\section*{Uniaxial exciton: the constant in front of the Coulomb term}

I model the A series of bulk 2H-MoS$_2$ as one electron--hole pair with parabolic bands in a homogeneous uniaxial medium, with $z$ along the $c$ axis. The labels $\perp$ and $\parallel$ mean perpendicular and parallel to $c$, $\mu$ is a reduced mass, $\varepsilon$ a relative permittivity, and energies count from the continuum edge. I write
\begin{equation}
s=\sqrt{x^2+y^2+\frac{\varepsilon_\perp}{\varepsilon_\parallel}z^2},\qquad
\gamma=\frac{\varepsilon_\perp\mu_\perp}{\varepsilon_\parallel\mu_\parallel}.
\end{equation}

\paragraph{Wrong attempt.}
Away from the hole its potential must satisfy $\nabla\cdot(\varepsilon\nabla\phi)=0$, which $1/s$ does. For the prefactor I average the permittivities:
\begin{equation}
\phi=\frac{e}{4\pi\varepsilon_0\bar\varepsilon\,s},\qquad
\bar\varepsilon=\frac{\varepsilon_\perp+\varepsilon_\parallel}{2}.
\tag{W}
\end{equation}
The rescaling and first-order step worked out below then give
\begin{equation}
E_{1s}=-R_{\rm w}\left[1+\frac{1-\gamma}{3}\right],\qquad
R_{\rm w}=\frac{\mu_\perp e^4}{2\hbar^2(4\pi\varepsilon_0\bar\varepsilon)^2}
\quad\text{(wrong)}.
\end{equation}
I take $\varepsilon_\parallel=$ 6.25 (compiled high-frequency value, Pike 2018) and assume $\varepsilon_\perp=$ 15, $\mu_\perp=$ 0.2\,$m_e$ and $\mu_\parallel=$ 0.6\,$m_e$. Then $\gamma=$ 0.800, and the wrong first-order binding energy is 25.7~meV.

\paragraph{Symptom.}
Equation (W) gives $\mathbf D=e\,\varepsilon_\perp\mathbf r/(4\pi\bar\varepsilon s^3)$. With $u=\cos\theta$, its flux through a sphere around the hole is
\begin{equation}
\oint\mathbf D\cdot d\mathbf A
=\frac{e\,\varepsilon_\perp}{2\bar\varepsilon}\int_{-1}^{1}
\frac{du}{[1+(\varepsilon_\perp/\varepsilon_\parallel-1)u^2]^{3/2}}
=e\,\frac{\sqrt{\varepsilon_\perp\varepsilon_\parallel}}{\bar\varepsilon}.
\end{equation}
Gauss's law demands $e$; I get 0.911\,$e$.

\paragraph{Faulty line.}
It is (W). The equation away from the charge leaves the prefactor free, and Gauss's law fixes it: $\bar\varepsilon$ must be replaced by $\sqrt{\varepsilon_\perp\varepsilon_\parallel}$.

\paragraph{Mended derivation.}
\begin{equation}
H=-\frac{\hbar^2}{2\mu_\perp}(\partial_x^2+\partial_y^2)
-\frac{\hbar^2}{2\mu_\parallel}\partial_z^2
-\frac{e^2}{4\pi\varepsilon_0\sqrt{\varepsilon_\perp\varepsilon_\parallel}\,s}.
\end{equation}
I set $z'=\sqrt{\varepsilon_\perp/\varepsilon_\parallel}\,z$, measure lengths in $a=4\pi\varepsilon_0\sqrt{\varepsilon_\perp\varepsilon_\parallel}\,\hbar^2/(\mu_\perp e^2)$ and drop the prime:
\begin{equation}
\frac{H}{R}=-(\partial_x^2+\partial_y^2)-\gamma\,\partial_z^2-\frac{2}{r},\qquad
R=\frac{\mu_\perp e^4}{2\hbar^2(4\pi\varepsilon_0)^2\varepsilon_\perp\varepsilon_\parallel}.
\end{equation}
The perturbation of the isotropic problem is $(1-\gamma)\partial_z^2$. It conserves $m$ and parity, so it does not mix $2s$ with $2p$. By the virial theorem $\langle-\nabla^2\rangle=1/n^2$. The share along $z$ is the average of $\cos^2\theta$ over $|Y_{lm}|^2$ in momentum space: $1/3$ for $1s$, $3/5$ for $2p_0$, $1/5$ for $2p_{\pm1}$. To first order in $1-\gamma$,
\begin{equation}
E_{1s}=-R\left[1+\frac{1-\gamma}{3}\right],\qquad
E_{2p_{\pm1}}-E_{2p_0}=\frac{(1-\gamma)R}{10}.
\end{equation}

For $\gamma\to0$ I bound the energy instead. With $\rho^2=x^2+y^2$, dropping $-\gamma\partial_z^2\ge0$ and replacing $r$ by $\rho\le r$ cannot raise the ground-state energy. What remains has the nodeless ground state $e^{-2\rho}$ at $-4$, so $E_{1s}\ge-4R$. The trial function $e^{-2\rho}$ times a Gaussian in $z$ of width $\gamma^{1/4}$ has $z$ kinetic energy of order $\gamma^{1/2}R$ and shrinks onto the plane, so $E_{1s}\to-4R$.

\paragraph{Size of the error.}
To first order in $1-\gamma$ the binding energy is 31.0~meV, so the slip lost 5.25~meV at that order. At fixed $\gamma$ every level scales with the Rydberg, and the relative loss is free of the masses:
\begin{equation}
1-\frac{R_{\rm w}}{R}=\left(\frac{\varepsilon_\perp-\varepsilon_\parallel}{\varepsilon_\perp+\varepsilon_\parallel}\right)^2,
\end{equation}
here 17.0\,\%.

The loss vanishes in an isotropic medium and climbs with the dielectric anisotropy, reaching 51.0\,\% at $\varepsilon_\perp/\varepsilon_\parallel=6$. The curve is $1-R_{\rm w}/R$ against the permittivity ratio, with $\gamma$ held fixed in the comparison of the two prefactors; the vertical line marks the ratio used here, 2.40.

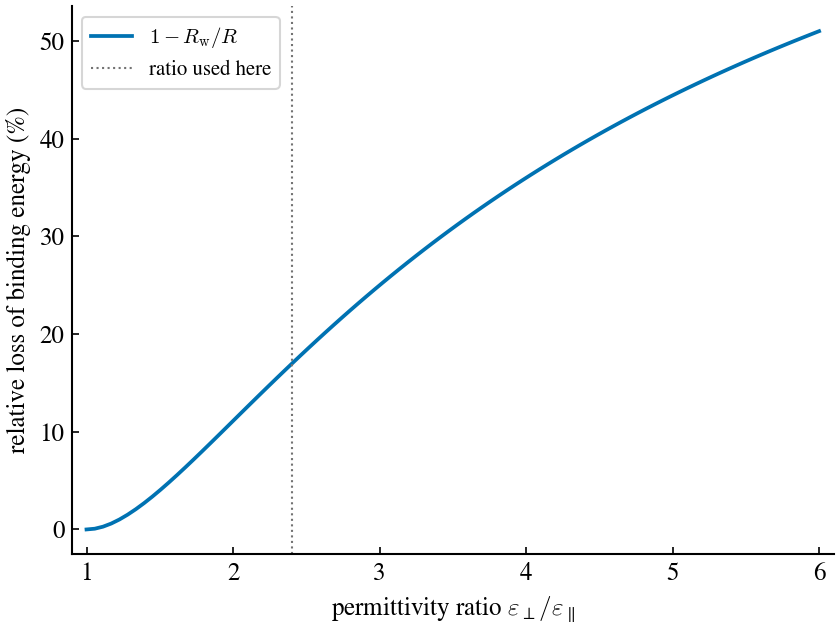

